Dear colleague,

The echo attenuation under an oscillating gradient measures the spectrum of the velocity autocorrelation of the liquid, and the two ends of that spectrum measure the geometry of the pores. I derive this for you twice, from the paths of the spins and from the field equation for the magnetisation. I then list what each route assumes and apply the result to a model of your bead packs.

\subsection*{Conventions and statement}

A liquid of bulk diffusivity $D_0$ is at rest in a bounded, connected region of volume $V$ in $d$ dimensions. The wall has area $S$ and unit normal $\mathbf n$ pointing out of the liquid. It is smooth, reflects the spins and does not relax them. An overbar denotes the average over $V$, and the origin is chosen so that $\overline{x}=0$. The spins start uniformly distributed and in phase.

The field offset is $g(t)x$, where the gradient $g$ includes the sign reversals made by ideal refocusing pulses and vanishes outside $0\le t\le T$. With $\gamma$ the gyromagnetic ratio and $\omega$ an angular frequency, define
\begin{equation}
q(t)=\gamma\int_0^t g(t')\,dt',\qquad \tilde q(\omega)=\int_{-\infty}^{\infty}q(t)\,e^{i\omega t}\,dt .
\end{equation}
The echo condition is $q(T)=0$. The attenuation $E$ is the echo divided by the echo without gradient, which removes uniform bulk relaxation.

Let $v=\dot x$ and $C(t)=\langle v(t)v(0)\rangle$. A diffusive path has no ordinary derivative, so $C$ is understood as the distribution $C=M''/2=-K''$, where $M(t)=\langle[x(t)-x(0)]^2\rangle$ and $K(t)=\langle x(t)x(0)\rangle$ are even in $t$. The spectrum is the cosine transform
\begin{equation}\label{def}
D(\omega)=\frac12\int_{-\infty}^{\infty}C(t)\cos\omega t\,dt .
\end{equation}
Free diffusion has $M=2D_0|t|$, hence $C=2D_0\delta(t)$ and $D(\omega)=D_0$.

There are three claims. In the Gaussian phase limit,
\begin{equation}\label{main}
\ln E=-\frac1{2\pi}\int_{-\infty}^{\infty}|\tilde q(\omega)|^2D(\omega)\,d\omega .
\end{equation}
At high positive frequency the spectrum obeys the wall law
\begin{equation}\label{high}
D(\omega)\simeq D_0\left[1-s\sqrt{\frac{D_0}{2\omega}}\right],\qquad s=\frac1V\oint n_x^2\,dS .
\end{equation}
The squares of the $d$ components of $\mathbf n$ sum to one. For an isotropic wall, or after averaging over $d$ orthogonal gradient directions, $s$ is therefore $S/(dV)$, and
\begin{equation}\label{iso}
D(\omega)\simeq D_0\left[1-\frac1{d\sqrt2}\,\frac SV\sqrt{\frac{D_0}{\omega}}\right].
\end{equation}
At low frequency a closed pore has
\begin{equation}\label{low}
D(\omega)\simeq A\omega^2 ,
\end{equation}
with a positive constant $A$ that each route will supply.

\subsection*{First route: the statistics of paths}

A spin on the path $x(t)$ contributes $e^{-i\varphi}$ to the echo. Integration by parts, with $q(0)=q(T)=0$, gives
\begin{equation}\label{phase}
\varphi=\gamma\int_0^T g(t)x(t)\,dt=-\int_0^T q(t)v(t)\,dt .
\end{equation}
The mean velocity vanishes, so $\langle\varphi\rangle=0$, and the cumulant series of $E=\langle e^{-i\varphi}\rangle$ begins
\begin{equation}
\ln E=-\tfrac12\langle\varphi^2\rangle+\tfrac i6\langle\varphi^3\rangle+\dots
\end{equation}
The Gaussian phase limit keeps the first term. Since the velocity is stationary,
\begin{equation}
\langle\varphi^2\rangle=\int_0^T\!\!\int_0^T q(t)q(t')\,C(t-t')\,dt\,dt' .
\end{equation}
Because $C$ is even, the inverse of \eqref{def} is $C(t)=\pi^{-1}\int D(\omega)e^{-i\omega t}d\omega$. On inserting it, the two time integrals become $\tilde q^{\,*}$ and $\tilde q$. Thus $\langle\varphi^2\rangle=\pi^{-1}\int|\tilde q|^2D\,d\omega$, which is \eqref{main}.

To find $C$ in a pore, introduce the modes $-D_0\nabla^2u_k=\lambda_ku_k$, with $\partial_nu_k=0$ on the wall and $\overline{u_ku_l}=\delta_{kl}$. The probability density for going from $\mathbf r_0$ to $\mathbf r$ in a time $t$ is $V^{-1}\sum_ku_k(\mathbf r)u_k(\mathbf r_0)e^{-\lambda_kt}$. Averaging over a uniform starting point gives
\begin{equation}\label{K}
K(t)=\sum_kB_k\,e^{-\lambda_k|t|},\qquad B_k=\left(\overline{xu_k}\right)^2 .
\end{equation}
The constant mode drops out because $\overline x=0$. Let $\lambda_1>0$ be the lowest rate with nonzero weight. Parseval's identity, for $x$ and for its gradient, gives the sum rules
\begin{equation}\label{sums}
\sum_kB_k=\overline{x^2},\qquad \sum_kB_k\lambda_k=D_0\overline{|\nabla x|^2}=D_0 .
\end{equation}
Differentiating \eqref{K} twice yields
\begin{equation}\label{C}
C(t)=2D_0\delta(t)-\sum_kB_k\lambda_k^2\,e^{-\lambda_k|t|}.
\end{equation}
The cosine transform of $e^{-\lambda t}$ over positive times is $\lambda/(\lambda^2+\omega^2)$, so with the second sum rule
\begin{equation}\label{modes}
D(\omega)=\sum_kB_k\,\frac{\lambda_k\omega^2}{\lambda_k^2+\omega^2}.
\end{equation}
Every term increases with $\omega$, and the sum rises from zero to $D_0$. Bounding each denominator gives
\begin{equation}\label{bounds}
\frac{A\omega^2}{1+\omega^2/\lambda_1^2}\le D(\omega)\le A\omega^2,\qquad A=\sum_k\frac{B_k}{\lambda_k},
\end{equation}
which proves \eqref{low} for $\omega\ll\lambda_1$.

For high frequencies, consider times so short that $\sqrt{D_0t}$ is small compared with the radii of curvature and with the gaps between walls. A spin then meets a single plane wall. If it starts at depth $z_0$, its reflected path is at depth $|z_0+\xi|$, where the free displacement $\xi$ is Gaussian with variance $2D_0t$. The squared normal displacement equals $\xi^2$ when $\xi>-z_0$, and otherwise differs from it by
\begin{equation}
(2z_0+\xi)^2-\xi^2=4z_0(z_0-|\xi|).
\end{equation}
Integrating over starting depths $0<z_0<|\xi|$ gives $-\tfrac23|\xi|^3$, and averaging over negative $\xi$ gives
\begin{equation}
-\frac23\int_0^\infty\frac{\xi^3e^{-\xi^2/4D_0t}}{\sqrt{4\pi D_0t}}\,d\xi=-\frac{8(D_0t)^{3/2}}{3\sqrt\pi}.
\end{equation}
Motion along the wall is free, has zero mean and is independent of the normal motion, so this deficit enters the displacement along $x$ with weight $n_x^2$. Summing over the wall with the starting density $1/V$, we obtain
\begin{equation}
M(t)\simeq2D_0t-\frac{8s(D_0t)^{3/2}}{3\sqrt\pi}.
\end{equation}
By \eqref{C}, $-C$ is positive and decreasing for $t>0$. The monotone density theorem therefore lets us differentiate this asymptotic form twice:
\begin{equation}
C(t)\simeq-\frac{sD_0^{3/2}}{\sqrt{\pi t}}\qquad(t\to0^+).
\end{equation}
Since $-C$ decreases to zero, the Abelian theorem for cosine transforms says that this singularity fixes the high-frequency behaviour. With $\int_0^\infty(\pi t)^{-1/2}\cos\omega t\,dt=(2\omega)^{-1/2}$, and $D_0$ from the delta function, we arrive at \eqref{high}.

\subsection*{Second route: the response of the magnetisation}

Start afresh from the Bloch--Torrey equation for the transverse magnetisation,
\begin{equation}
\partial_tm=D_0\nabla^2m-i\gamma g(t)x\,m ,
\end{equation}
with $\partial_nm=0$ on the wall and $m=1$ at $t=0$. The substitution $m=\psi e^{-iq(t)x}$ removes the gradient term and leaves
\begin{equation}\label{psi}
\partial_t\psi=D_0(\nabla-iq\mathbf e_x)^2\psi,\qquad \partial_n\psi=iqn_x\psi\quad\text{on the wall},
\end{equation}
where $\mathbf e_x$ is the unit vector along $x$. The echo condition makes $E=\overline{\psi}(T)$. Average \eqref{psi} over the volume. The divergence of $(\nabla-iq\mathbf e_x)\psi$ integrates to zero by the wall condition, so
\begin{equation}\label{mean}
\frac{d\overline\psi}{dt}=-iD_0q\,\overline{\partial_x\psi}-D_0q^2\,\overline\psi .
\end{equation}

Now expand in the gradient amplitude, $\psi=1+i\psi_1+\psi_2+\dots$ The first-order field starts from zero and obeys
\begin{equation}
\partial_t\psi_1=D_0\nabla^2\psi_1,\qquad \partial_n\psi_1=q(t)n_x .
\end{equation}
Equation \eqref{mean} has no first-order term, so $\overline{\psi_1}=0$. Its second-order term gives, to that order,
\begin{equation}\label{second}
\ln E=-D_0\int_0^Tq\left(q-\overline{\partial_x\psi_1}\right)dt .
\end{equation}
The problem for $\psi_1$ is linear and its coefficients do not depend on time. The Fourier transform of $\psi_1$ is therefore $\tilde q(\omega)w(\mathbf r,\omega)$, where
\begin{equation}\label{w}
\nabla^2w=\kappa^2w,\qquad \partial_nw=n_x,\qquad \kappa^2=-\frac{i\omega}{D_0},\qquad \mathrm{Re}\,\kappa>0 .
\end{equation}
Parseval's theorem turns \eqref{second} into
\begin{equation}\label{resp}
\ln E=-\frac1{2\pi}\int_{-\infty}^{\infty}|\tilde q|^2\,\mathcal D(\omega)\,d\omega,\qquad \mathcal D=D_0\left(1-\overline{\partial_xw}\right).
\end{equation}
Reversing $\omega$ conjugates $w$, while $|\tilde q|^2$ is even, so the imaginary part of $\mathcal D$ cancels from the integral.

The divergence theorem, and Green's first identity with $\oint xn_x\,dS=V$, give two further forms:
\begin{equation}\label{forms}
\mathcal D=D_0\left(1-\frac1V\oint n_xw\,dS\right)=-i\omega\,\overline{xw}.
\end{equation}
To identify the real part, let $X(\mathbf r,t)$ be the mean $x$ coordinate at time $t$ of a spin released at $\mathbf r$. It obeys the backward diffusion equation $\partial_tX=D_0\nabla^2X$, with $\partial_nX=0$ and $X(\mathbf r,0)=x$. Its transform $\hat X=\int_0^\infty Xe^{i\omega t}dt$ satisfies $D_0\nabla^2\hat X=-i\omega\hat X-x$, and substitution shows that $w=x+i\omega\hat X$ solves \eqref{w}. Since $\overline{xX}=K(t)$, the last form in \eqref{forms} gives
\begin{equation}
\mathrm{Re}\,\mathcal D=\omega^2\int_0^\infty K(t)\cos\omega t\,dt=-\frac12\int_{-\infty}^{\infty}K''(t)\cos\omega t\,dt=D(\omega).
\end{equation}
With this, \eqref{resp} becomes \eqref{main}.

At high frequency $w$ is confined to a layer at the wall whose thickness is of order $\ell=\sqrt{D_0/\omega}$. Let $\ell$ be small compared with the radii of curvature and the gaps. At leading order \eqref{w} then reduces to $\partial_z^2w=\kappa^2w$ in the depth $z$, with $-\partial_zw=n_x$ at $z=0$. The decaying solution and the surface form in \eqref{forms} give
\begin{equation}
w\simeq\frac{n_x}{\kappa}\,e^{-\kappa z},\qquad \mathcal D\simeq D_0\left(1-\frac s\kappa\right).
\end{equation}
For positive $\omega$ we have $1/\kappa=\ell e^{i\pi/4}$, whose real part is $\ell/\sqrt2$. This is \eqref{high} again.

At low frequency expand $w=x+\kappa^2w_1+\kappa^4w_2+\dots$ The coefficients are real, and the first is fixed by
\begin{equation}
\nabla^2w_1=x,\qquad \partial_nw_1=0,\qquad \overline{w_1}=0 ,
\end{equation}
which is solvable in a closed pore because $\overline x=0$. Integration by parts gives $\overline{xw_1}=-\overline{|\nabla w_1|^2}$. The last form in \eqref{forms} then reads
\begin{equation}\label{A2}
\mathcal D=-i\omega\,\overline{x^2}+A\omega^2+O(\omega^3),\qquad A=\frac{\overline{|\nabla w_1|^2}}{D_0}.
\end{equation}
The odd powers are imaginary, so the real part is \eqref{low} with a remainder of order $\omega^4$.

A slab $|x|<L/2$ lets you compare the routes. The first has $\lambda_k=D_0(k\pi/L)^2$ and $B_k=8L^2/(k\pi)^4$ for odd $k$. The second has $w=\sinh(\kappa x)/[\kappa\cosh(\kappa L/2)]$ and
\begin{equation}\label{slab}
\frac{\mathcal D}{D_0}=1-\frac{\tanh(\kappa L/2)}{\kappa L/2}.
\end{equation}
At $\omega L^2/D_0$ equal to 20, the sum \eqref{modes} gives 0.656428 for $D/D_0$, and the real part of \eqref{slab} gives 0.656428.

\subsection*{What each route assumes}

The first route obtains \eqref{main} from a stationary velocity of zero mean, a uniform gradient, the echo condition and the truncation of the cumulant series. That step uses no equation of motion, so \eqref{main} also covers motion with inertia or memory. For a Gaussian velocity process the higher cumulants vanish, and \eqref{main} holds at any gradient strength. Diffusion with reflecting walls enters afterwards, in the mode expansion and in the reflected path.

The second route assumes local diffusion with a constant $D_0$ and reflecting walls from its first line. It makes no premise about the distribution of phases, and expands in the gradient amplitude instead. The $j$th cumulant of $\varphi$ is proportional to the $j$th power of that amplitude, so the two truncations agree. Reversing the gradient conjugates $E$, which makes the odd orders of $\ln E$ imaginary. Equation \eqref{main} therefore gives the initial slope of $\ln|E|$ against the squared amplitude even when the phases are not Gaussian.

Both routes use a single plane wall for \eqref{high}: the first over the distance $\sqrt{D_0t}$, the second over $\ell$. Both use a bounded pore for \eqref{low}: the first to have $\lambda_1>0$, the second to solve for $w_1$. Both exclude flow, surface relaxation and internal field gradients.

\subsection*{A model of your bead packs}

Take $g=g_0\cos\omega_0t$ for $N$ whole periods, so that $\omega_0T=2\pi N$ and $b=\int q^2dt=\gamma^2g_0^2T/(2\omega_0^2)$. The first form of \eqref{phase} gives $\langle\varphi^2\rangle$ as the double integral of $\gamma^2g(t)g(t')K(t-t')$. Integrating each exponential in \eqref{K}, we find
\begin{equation}
-\frac{\ln E}{b}=\sum_k\frac{B_k\lambda_k\omega_0^2}{\lambda_k^2+\omega_0^2}\left[1-\frac{2\lambda_k(1-e^{-\lambda_kT})}{T(\lambda_k^2+\omega_0^2)}\right].
\end{equation}
Since $2\lambda_k\omega_0\le\lambda_k^2+\omega_0^2$, each bracket lies between $1-1/(2\pi N)$ and $1$. In the Gaussian phase limit, $-\ln E/b$ thus falls short of $D(\omega_0)$ by at most the fraction $1/(2\pi N)$. For a train lasting 100 ms this is 3.2\% at 50 Hz and 0.16\% at 1000 Hz.

I represent your water by a model liquid with an assumed $D_0$ of 2 $\mu$m$^2$/ms. It fills a pack of solid spheres of diameter $a$ = 10 $\mu$m with an assumed porosity $\epsilon$ of 0.4; the numbers below belong to this model. Leaving out the container wall, $S/V=6(1-\epsilon)/(\epsilon a)$, which is 0.900 $\mu$m$^{-1}$. The mean of $n_x^2$ over each bead is $1/3$, so \eqref{iso} applies in three dimensions whatever the arrangement.

Near a contact the gap is not large compared with $\ell$. At polar angle $\theta$ from the contact, the gap parallel to the line of centres is $a(1-\cos\theta)$, so it is below $\ell$ on a cap holding the fraction $\ell/(2a)$ of the bead's surface. With an assumed 6 contacts per bead, these caps cover at most 76\% of the wall at 50 Hz and 17\% at 1000 Hz. Their share vanishes as $\omega^{-1/2}$, and I use \eqref{iso} as the high-frequency asymptote of the pack.

The liquid between the beads is connected, so the closed pore of \eqref{low} is the whole sample. The sum rules \eqref{sums} imply $\lambda_1\le D_0/\overline{x^2}$. For liquid spread evenly over an assumed length $H$ of 3 mm, $\overline{x^2}=H^2/12$ and $1/\lambda_1$ is at least 375 s. None of your frequencies meets the condition $\omega\ll\lambda_1$.

For comparison, take a closed spherical pore with the same $S/V$, of radius $R=3/(S/V)$ = 3.33 $\mu$m. Measure $\theta$ now from the $x$ axis, and put $\zeta=\kappa R$ and $i_1(\zeta)=(\zeta\cosh\zeta-\sinh\zeta)/\zeta^2$. The solution of \eqref{w} is $w=i_1(\kappa r)\cos\theta/[\kappa\,i_1'(\zeta)]$, and \eqref{forms} gives
\begin{equation}\label{sphere}
\frac{\mathcal D}{D_0}=1-\frac{\zeta-\tanh\zeta}{(\zeta^2+2)\tanh\zeta-2\zeta}.
\end{equation}
Also $w_1=(r^3-3R^2r)\cos\theta/10$, so \eqref{A2} gives $A=8R^4/(175D_0)$. The lowest mode with the symmetry of $x$ has $\lambda_1=D_0\alpha^2/R^2$, where $\alpha$ = 2.082 is the first zero of the derivative of the spherical Bessel function $j_1$. This puts $\lambda_1/2\pi$ at 124 Hz, inside your range of $f=\omega/2\pi$.

\begin{center}
\begin{tabular}{ccccc}
$f$ (Hz) & $\ell$ ($\mu$m) & $\ell S/V$ & $D/D_0$, wall law \eqref{iso} & $D/D_0$, sphere \eqref{sphere}\\ \hline
50 & 2.52 & 2.27 & 0.465 & 0.120\\
100 & 1.78 & 1.61 & 0.622 & 0.338\\
200 & 1.26 & 1.14 & 0.732 & 0.621\\
500 & 0.798 & 0.718 & 0.831 & 0.821\\
1000 & 0.564 & 0.508 & 0.880 & 0.878
\end{tabular}
\end{center}

At 50 Hz the bounds \eqref{bounds} place the sphere's $D/D_0$ between 0.120 and 0.139. The wall law gives more than three times the sphere's value there, so a pore with this $S/V$ need not obey it at that frequency. At 1000 Hz the two agree within one per cent. Where the plane-wall premise holds, \eqref{iso} in three dimensions makes your plot of $D$ against $f^{-1/2}$ a straight line,
\begin{equation}
D\simeq D_0-\frac{D_0^{3/2}}{6\sqrt\pi}\,\frac SV\,f^{-1/2},
\end{equation}
whose intercept gives you $D_0$ and whose slope then gives you $S/V$.

Above what frequency does the closed sphere follow the wall law? The plot compares the real part of \eqref{sphere} with \eqref{iso} and with the lower bound in \eqref{bounds}, for $D_0$ = 2 $\mu$m$^2$/ms and $S/V$ = 0.900 $\mu$m$^{-1}$. Below $\lambda_1/2\pi$ = 124 Hz the sphere stays close to the bound, which starts as $A\omega^2$, and it joins the wall law only at several times that frequency, from about 500 Hz upwards.

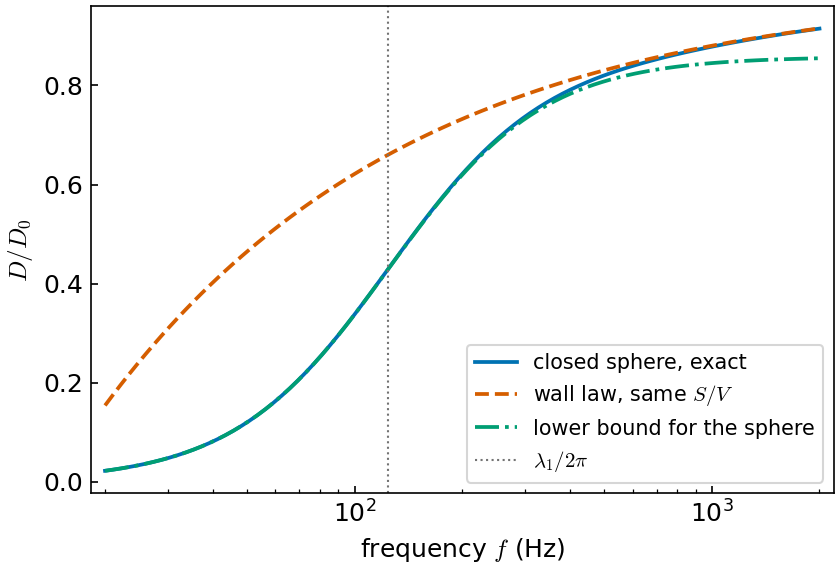

With best wishes.